# Critical charge of a restored node for an exponential current pulse

The critical charge $Q_c$ is the largest collected charge that a storage node tolerates without losing its state. For a node of capacitance $C$, held high through a resistance $R$ and hit by a current pulse with decay time $\tau$, it is

$$Q_c = C V_m\, r^{\,r/(r-1)},\qquad r=\frac{\tau}{RC},$$

where $V_m$ is the tolerated voltage excursion. The derivation below also gives the limits for short and long pulses, the destination of the collected charge, and the sensitivity of $Q_c$ to each parameter.

## Premises and sign conventions

The node is the high node of a static memory cell with a resistive load. Its voltage is $V(t)$ and the supply voltage is $V_{DD}$.

1. **Restored start.** Before the strike at $t=0$ the node sits at $V_{DD}$.
2. **Linear node.** As long as the excursion does not exceed $V_m$, the node has a constant capacitance $C$ to fixed potentials. The load $R$ to the supply is its only conducting path besides the strike current. The driver and access transistors at this node are off and carry no current, and the opposite node stays at its low level.
3. **Given pulse.** The strike removes positive charge from the node with the current
$$i(t)=\frac{Q}{\tau}\,e^{-t/\tau},\qquad t\ge 0,\quad Q>0,$$
which does not depend on $V$. Since $\int_0^\infty e^{-t/\tau}\,dt=\tau$, the total collected charge is $Q$.
4. **Threshold for upset.** The cell keeps its state if the excursion never exceeds $V_m$, and flips if it does. Here $0<V_m<V_{DD}$.

The excursion is counted positive downwards:

$$v(t)=V_{DD}-V(t),\qquad v(0)=0.$$

## Equation for the excursion

The load delivers the current $(V_{DD}-V)/R=v/R$ into the node, and the strike takes $i(t)$ out of it. Kirchhoff's current law therefore reads

$$C\frac{dV}{dt}=\frac{v}{R}-i(t).$$

With $dV/dt=-dv/dt$ this becomes

$$C\frac{dv}{dt}+\frac{v}{R}=\frac{Q}{\tau}\,e^{-t/\tau}.$$

This linear equation suffices to decide between survival and upset. If its solution stays at or below $V_m$, premise 2 holds at all times and the cell survives. If its solution exceeds $V_m$, the equation is valid up to the moment when $V_m$ is reached. The node is then still moving away from $V_{DD}$, so it passes the threshold and the cell flips. The problem is thus reduced to finding the maximum of $v(t)$.

## Solution

Define the restoring time $T=RC$, so that $r=\tau/T$. First take $r\neq 1$. Division by $C$ and multiplication by $e^{t/T}$ turn the left side into a total derivative:

$$\frac{d}{dt}\left(v\,e^{t/T}\right)=\frac{Q}{C\tau}\,e^{\kappa t},\qquad \kappa=\frac1T-\frac1\tau=\frac{r-1}{\tau}.$$

Integration from $0$ to $t$ with $v(0)=0$ gives

$$v\,e^{t/T}=\frac{Q}{C\tau}\,\frac{e^{\kappa t}-1}{\kappa}=\frac{Q}{C}\,\frac{e^{\kappa t}-1}{r-1}.$$

Since $\kappa-1/T=-1/\tau$, multiplication by $e^{-t/T}$ yields

$$v(t)=\frac{Q}{C}\,\frac{e^{-t/\tau}-e^{-t/T}}{r-1}.$$

The excursion is positive for every $t>0$. For $r>1$ the pulse exponential decays more slowly than the restoring one, so numerator and denominator are both positive. For $r<1$ both are negative.

## Time and height of the peak

The derivative of the solution is

$$\frac{dv}{dt}=\frac{Q}{C(r-1)}\left(\frac{e^{-t/T}}{T}-\frac{e^{-t/\tau}}{\tau}\right)
=\frac{Q\,e^{-t/T}}{C\tau}\;\frac{r-e^{\kappa t}}{r-1}.$$

It vanishes when $e^{\kappa t}=r$, which happens at the single time

$$t_p=\frac{\ln r}{\kappa}=\tau\,\frac{\ln r}{r-1}.$$

This time is positive because $\ln r$ and $r-1$ have the same sign. The derivative is positive before $t_p$ and negative after it:

- For $r>1$, $\kappa$ is positive. The factor $r-e^{\kappa t}$ falls through zero at $t_p$, and the denominator $r-1$ is positive.
- For $r<1$, $\kappa$ is negative. The factor $r-e^{\kappa t}$ rises through zero at $t_p$, and the denominator is negative.

Hence $t_p$ is the global maximum. The two exponentials there are

$$e^{-t_p/\tau}=r^{-1/(r-1)},\qquad e^{-t_p/T}=e^{-r t_p/\tau}=r^{-r/(r-1)}.$$

Because $1-\frac{r}{r-1}=-\frac{1}{r-1}$, the first equals $r$ times the second. Their difference is therefore $(r-1)\,r^{-r/(r-1)}$, the factor $r-1$ cancels, and the peak excursion is

$$v_p=\frac{Q}{C}\,r^{-r/(r-1)}.$$

The current balance gives the same height by a second route. At the peak $dv/dt=0$, so the load current equals the strike current:

$$v_p=R\,i(t_p)=\frac{RQ}{\tau}\,r^{-1/(r-1)}=\frac{Q}{C}\,r^{-1-1/(r-1)}=\frac{Q}{C}\,r^{-r/(r-1)}.$$

## Critical charge

The peak is proportional to $Q$. Setting $v_p=V_m$ gives the largest tolerated charge:

$$\boxed{Q_c=C V_m\,g(r),\qquad g(r)=r^{\,r/(r-1)},\qquad r=\frac{\tau}{RC}}$$

**Equal time constants.** For $\tau=T$ the exponent $\kappa$ is zero, and the integrated equation gives

$$v(t)=\frac{Q}{C}\,\frac{t}{T}\,e^{-t/T}.$$

The maximum lies at $t=T$ and has the height $Q/(eC)$, so $Q_c=e\,CV_m$. The boxed formula has the same limit, because $\ln g=r\ln r/(r-1)\to1$ as $r\to1$. With $g(1)=e$ the result covers all $r>0$.

## Short and long pulses

**Short pulses, $r\to0$.** Write $\ell=\ln(1/r)$. Then

$$\ln g=\frac{r\ell}{1-r}.$$

Since $r\ell=\ell e^{-\ell}\to0$, this logarithm tends to zero and $g\to1$. Expanding the exponential gives the first correction:

$$Q_c=CV_m\left[1+r\ln\frac1r+O\!\left(r^2\ln^2 r\right)\right]\;\longrightarrow\;CV_m.$$

In this limit the capacitor alone has to absorb the charge.

**Long pulses, $r\to\infty$.** Separate one factor $r$:

$$g=r\,\exp\!\left(\frac{\ln r}{r-1}\right)=r+\ln r+O\!\left(\frac{\ln^2 r}{r}\right).$$

With $CV_m r=V_m\tau/R$ this means

$$\frac{Q_c}{V_m\tau/R}\;\longrightarrow\;1.$$

The limit concerns the ratio. The difference $Q_c-V_m\tau/R$ grows as $CV_m\ln r$. The leading term says that the initial strike current $Q_c/\tau$ equals the current $V_m/R$ which the load supplies at the tolerated excursion.

## Where the charge is at the peak

Integrating the node equation from $0$ to $t_p$ gives a charge balance:

$$C v_p+\frac1R\int_0^{t_p}v\,dt=Q\left(1-e^{-t_p/\tau}\right).$$

From the peak values, $Cv_p/Q=1/g$ and $e^{-t_p/\tau}=r/g$. The total charge $Q$ thus divides into three fractions:

- $f_C=1/g$ has been taken from the capacitor,
- $f_R=1-(1+r)/g$ has been resupplied through the load,
- $f_L=r/g$ is still to be collected after the peak.

Since $v>0$ between $0$ and $t_p$, the fraction $f_R$ is positive. This requires $g>1+r$, and therefore

$$Q_c>CV_m+\frac{V_m\tau}{R}.$$

The critical charge exceeds the sum of its two limiting forms for every finite positive $r$.

The ratio $r=\tau/(RC)$ is varied in the plot, which shows $Q_c$ in units of $CV_m$ together with the two limiting forms and their sum. The full result leaves the short-pulse limit as $r$ grows and approaches the long-pulse line from above. At $r=1$, where the two limiting forms cross, it is 2.72, compared with 2 for their sum.

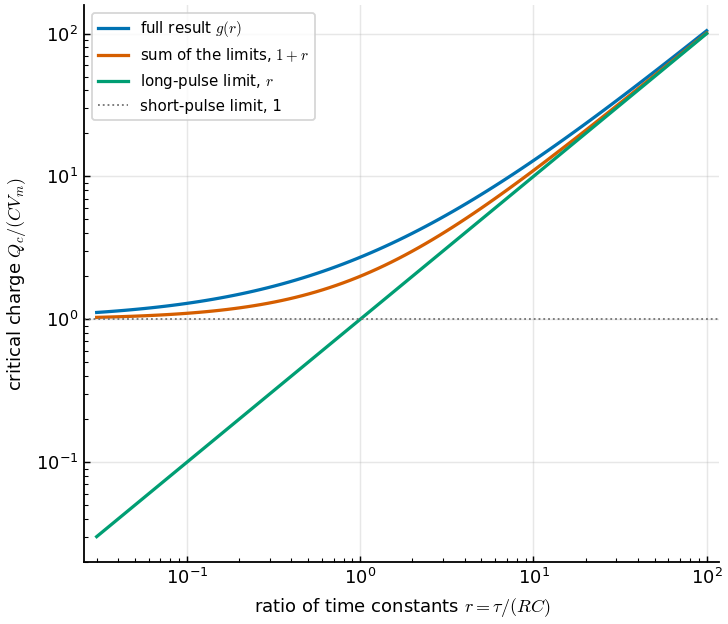

## Sensitivity to the parameters

The logarithm of the result is $\ln Q_c=\ln C+\ln V_m+\ln g(r)$. Define

$$S(r)=r\,\frac{d\ln g}{dr}=\frac{r\,(r-1-\ln r)}{(r-1)^2}.$$

Because $r$ is proportional to $\tau$ and inversely proportional to $R$ and $C$, the chain rule gives

$$\frac{\partial\ln Q_c}{\partial\ln\tau}=S,\qquad
\frac{\partial\ln Q_c}{\partial\ln R}=-S,\qquad
\frac{\partial\ln Q_c}{\partial\ln C}=1-S,\qquad
\frac{\partial\ln Q_c}{\partial\ln V_m}=1.$$

The inequality $\ln r<r-1$ for $r\neq1$ shows that $S>0$. Applied to $1/r$, the same inequality gives $r\ln r-r+1>0$, so that

$$1-S=\frac{r\ln r-r+1}{(r-1)^2}>0.$$

At $r=1$ the continuous value is $S=1/2$. Hence $0<S<1$ throughout. A longer pulse, a smaller load resistance or a larger capacitance each raises $Q_c$ when the other parameters are held fixed. For $r\to0$, $S\to0$: the critical charge becomes proportional to $C$ and insensitive to $R$. For $r\to\infty$, $S\to1$: it becomes inversely proportional to $R$ and insensitive to $C$.

## Illustration: a polysilicon-load SRAM cell

Consider a model cell whose high node is held by a polysilicon load of $R=$ 1 GΩ. The other parameters are assumed: a node capacitance $C=$ 5 fF, a supply voltage $V_{DD}=$ 3 V, a tolerated excursion $V_m=$ 1.5 V and a pulse decay time $\tau=$ 0.2 ns. The results belong to this model cell.

The restoring time and the ratio of time constants are

- $T=RC=$ 5 µs,
- $r=\tau/T=$ 4.00 × 10⁻⁵.

The pulse is short compared with the restoring time. The capacitor term is $CV_m=$ 7.500 fC, and the shape factor is $g=$ 1.00041. The critical charge is therefore

$Q_c=CV_m\,g=$ **7.5030 fC**,

which corresponds to 4.68 × 10⁴ elementary charges. The load raises the critical charge above $CV_m$ by 0.0405 percent, in agreement with the correction $r\ln(1/r)$.

At $Q=Q_c$ the excursion peaks at $t_p=$ 2.03 ns, which is 10.1 pulse decay times after the strike. The node voltage has then fallen to 1.50 V. The collected charge is divided as follows:

| Part of $Q_c$ at the peak | Fraction |
|---|---|
| taken from the capacitor, $f_C$ | 0.99960 |
| resupplied through the load, $f_R$ | 3.65 × 10⁻⁴ |
| still to be collected, $f_L$ | 4.00 × 10⁻⁵ |

The sensitivities are $\partial\ln Q_c/\partial\ln C=$ 0.99963 and $\partial\ln Q_c/\partial\ln R=$ −3.65 × 10⁻⁴. In this cell the load restores the node too slowly to add appreciably to the critical charge, which is set by the product $CV_m$.